## Multiphoton resonances of a driven double dot: limits and scaling

### Model and dimensionless groups

A hole in a Ge/Si nanowire double dot is modelled by two charge states, $\sigma_z=\pm1$, with

$$H=-\frac{\hbar}{2}\left[\Delta\,\sigma_x+(\varepsilon_0+A\sin\omega t)\,\sigma_z\right].$$

The gap $\Delta$, bias $\varepsilon_0$, amplitude $A$ and drive frequency $\omega$ are positive and in rad/s. We assume Bloch damping with constant times: populations relax to $\sigma_z=+1$ in $T_1$ (zero temperature), and coherences decay in $T_2\le2T_1$. The excited population $P$ is that of $\sigma_z=-1$.

Six parameters with one dimension, time, leave five groups: $g=\Delta/\omega$, $x=A/\omega$, $\varepsilon_0/\omega$, $\omega T_1$ and $\omega T_2$. We take $g\ll1$ and $\omega T_1,\ \omega T_2\gg1$.

### Small gap: resonances and their shift

Write the state as $e^{i\phi\sigma_z/2}\chi$, with $\phi=k\omega t-x\cos\omega t$ and integer $k$. For $\chi$ the bias becomes $\delta_k=\varepsilon_0-k\omega$, and the Jacobi–Anger expansion turns the coupling into

$$\Delta e^{-i\phi}=\Delta\sum_n i^nJ_n(x)\,e^{i(n-k)\omega t}.$$

For $|\delta_k|\ll\omega$, averaging over a period keeps $n=k$. A fixed rotation about $z$ removes $i^k$, leaving a resonance at $\varepsilon_0=k\omega$ with coupling

$$\Delta_k=\Delta J_k(x).$$

In second-order perturbation theory each discarded harmonic adds $\Delta_n^2/[2(k-n)\omega]$ to the splitting. The resonance moves to $\varepsilon_0=k\omega-b_k$, where

$$b_k=\frac{\Delta^2}{2\omega}\sum_{n\ne k}\frac{J_n^2(x)}{k-n}.$$

Since $\sum_nJ_n^2=1$, we have $|b_k|\le\Delta^2/2\omega$. We drop the shift on the premise $\Delta^2T_2/2\omega\ll1$.

### Weak and strong saturation

The Bloch vector $(X,Y,Z)$ of the averaged problem obeys

$$\dot X=\delta_kY-\frac{X}{T_2},\qquad \dot Y=\Delta_kZ-\delta_kX-\frac{Y}{T_2},\qquad \dot Z=-\Delta_kY-\frac{Z-1}{T_1}.$$

In the stationary state $X=\delta_kT_2Y$ and $Y=\Delta_kT_2Z/(1+\delta_k^2T_2^2)$, and the third equation fixes $P=(1-Z)/2$. Adding the lines, taken to be isolated, gives

$$P=\frac12\sum_k\frac{\Delta_k^2}{\Delta_k^2+(T_2/T_1)(k\omega-\varepsilon_0)^2+1/(T_1T_2)}.$$

Four groups remain, because $g$ and $\omega T_1$ enter through $\Lambda=\Delta^2T_1T_2$. With $s_k=\Lambda J_k^2(x)$, each line is a Lorentzian of height and half-width

$$P_k=\frac{s_k}{2(1+s_k)},\qquad w_k=\frac{\sqrt{1+s_k}}{T_2}.$$

Expanding on either side of the crossover $s_k=1$ gives:

| Regime | Height | Half-width |
|---|---|---|
| $s_k\ll1$ | $\frac12s_k(1-s_k+\dots)$ | $T_2^{-1}(1+s_k/2+\dots)$ |
| $s_k\gg1$ | $\frac12(1-1/s_k+\dots)$ | $\lvert\Delta_k\rvert\sqrt{T_1/T_2}\,[1+1/(2s_k)+\dots]$ |

Isolation requires $2w_k\ll\omega$. Since $|J_k|\le1$, a sufficient condition is $\omega\gg\omega_c=2\sqrt{1+\Lambda}/T_2$.

### Small amplitude

For $k\ge1$ and $x^2\ll4(k+1)$, the Bessel series gives

$$J_k(x)=\frac{(x/2)^k}{k!}\left[1-\frac{x^2}{4(k+1)}+\dots\right],$$

so an unsaturated line grows as $A^{2k}$. Solving $s_k=1$ by iteration in this range locates the onset of saturation:

$$x_s\simeq x_0\left[1+\frac{x_0^2}{4k(k+1)}\right],\qquad x_0=2\left(\frac{k!}{\sqrt\Lambda}\right)^{1/k}.$$

### Large amplitude: the Stückelberg phase

On resonance with $x>k$, the bias $\dot\phi$ crosses zero twice per period, at the rate $v=\omega^2r$, where $r=\sqrt{x^2-k^2}$. Half the phase accumulated while the bias is negative is

$$\zeta=\frac12\int|\dot\phi|\,dt=r-k\arccos\frac kx.$$

The crossings are the stationary points of the period average of $e^{-i\phi}$. Each contributes to the integral a Fresnel factor $\sqrt{2\pi/v}\,e^{\pm i\pi/4}$, with opposite signs for opposite sweep directions. Their sum gives

$$J_k(x)\simeq\sqrt{\frac{2}{\pi r}}\,\sin\left(\zeta+\frac\pi4\right).$$

To lowest order in $\Delta$, one undamped passage transfers the hole with probability $p=\pi\Delta^2/2v=\pi g^2/2r$, the first term of the Landau–Zener result $1-e^{-p}$. Thus $g\ll1$ and $r\gg1$ imply fast passage, $p\ll1$. One full period transfers

$$\left(\frac{\pi\Delta_k}{\omega}\right)^2\simeq4p\,\sin^2\left(\zeta+\frac\pi4\right),$$

which is the fast-passage Stückelberg formula with its phase $\pi/4$. The line vanishes at $\zeta=3\pi/4+m\pi$, $m=0,1,\dots$

The next term of Debye's expansion of $J_k$ replaces $\zeta$ by $\zeta-\eta$, with

$$\eta=\frac1{8r}+\frac{5k^2}{24r^3}.$$

Three crossovers follow:

- For large $k$, $\eta$ is of order one at $x-k\sim k^{1/3}$, which marks the start of the two-passage regime.
- For $x\gg k$, $\zeta=x-k\pi/2+k^2/2x+\dots$, so the simpler form $J_k\simeq\sqrt{2/\pi x}\,\cos(x-k\pi/2-\pi/4)$ needs $x\gg k^2$.
- The fringe maxima have $s_k\simeq2\Lambda/\pi r$. For large $\Lambda$ they leave saturation at $r=2\Lambda/\pi$, and far beyond it their heights fall as $1/A$.

### Numbers for the model dot

Take the assumed parameters $\Delta/2\pi$ = 0.5 GHz, $T_1$ = 10 ns and $T_2$ = 1 ns, with a drive at $\omega/2\pi$ = 20 GHz. The model's lines are spaced by $\hbar\omega$ = 0.0827 meV, with $g$ = 0.0250 and $\Lambda$ = 98.7. The shift parameter $\Delta^2T_2/2\omega$ is 0.039, and $\omega_c/2\pi$ = 3.18 GHz.

| Value of $x$ | $k=1$ | $k=2$ | $k=3$ |
|---|---|---|---|
| Saturation, $x_0$ | 0.201 | 0.897 | 1.691 |
| Saturation, corrected | 0.202 | 0.927 | 1.791 |
| First root of $s_k=1$ | 0.202 | 0.931 | 1.813 |
| Dark point, $\zeta=3\pi/4$ | 3.794 | 5.100 | 6.345 |
| Dark point, $\zeta-\eta=3\pi/4$ | 3.834 | 5.138 | 6.382 |
| First positive zero of $J_k$ | 3.832 | 5.136 | 6.380 |

At $x$ = 5, the heights for $k=1,2,3$ are 0.457, 0.0881 and 0.465, and the half-widths $w_k/2\pi$ are 0.542, 0.175 and 0.598 GHz. The two-photon line lies near its dark point and has $s_2<1$, while its neighbours have $s_k>1$. The one-photon line reaches $s_1$ = 10.6 although a single passage transfers just $p$ = 2.0 × 10⁻⁴. Its fringe maxima leave saturation at $r\simeq$ 63.

The three lines saturate one after another as the drive grows: plotted against $x$ at fixed $\Lambda$ = 98.7, the heights $P_k$ rise as $x^{2k}$, cross $1/4$ where $s_k=1$, and level off just below $1/2$. The one-photon line then goes dark at $x$ = 3.83 and the two-photon line at $x$ = 5.14, the first positive zeros of $J_1$ and $J_2$, while in each case the other two lines stay saturated.

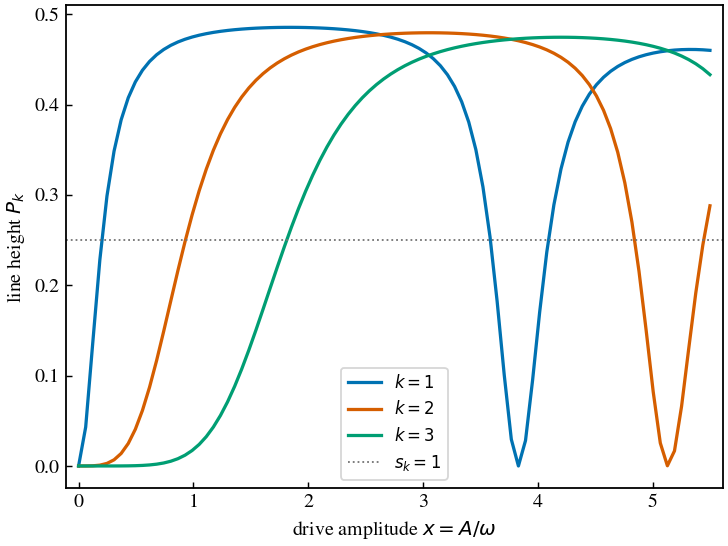

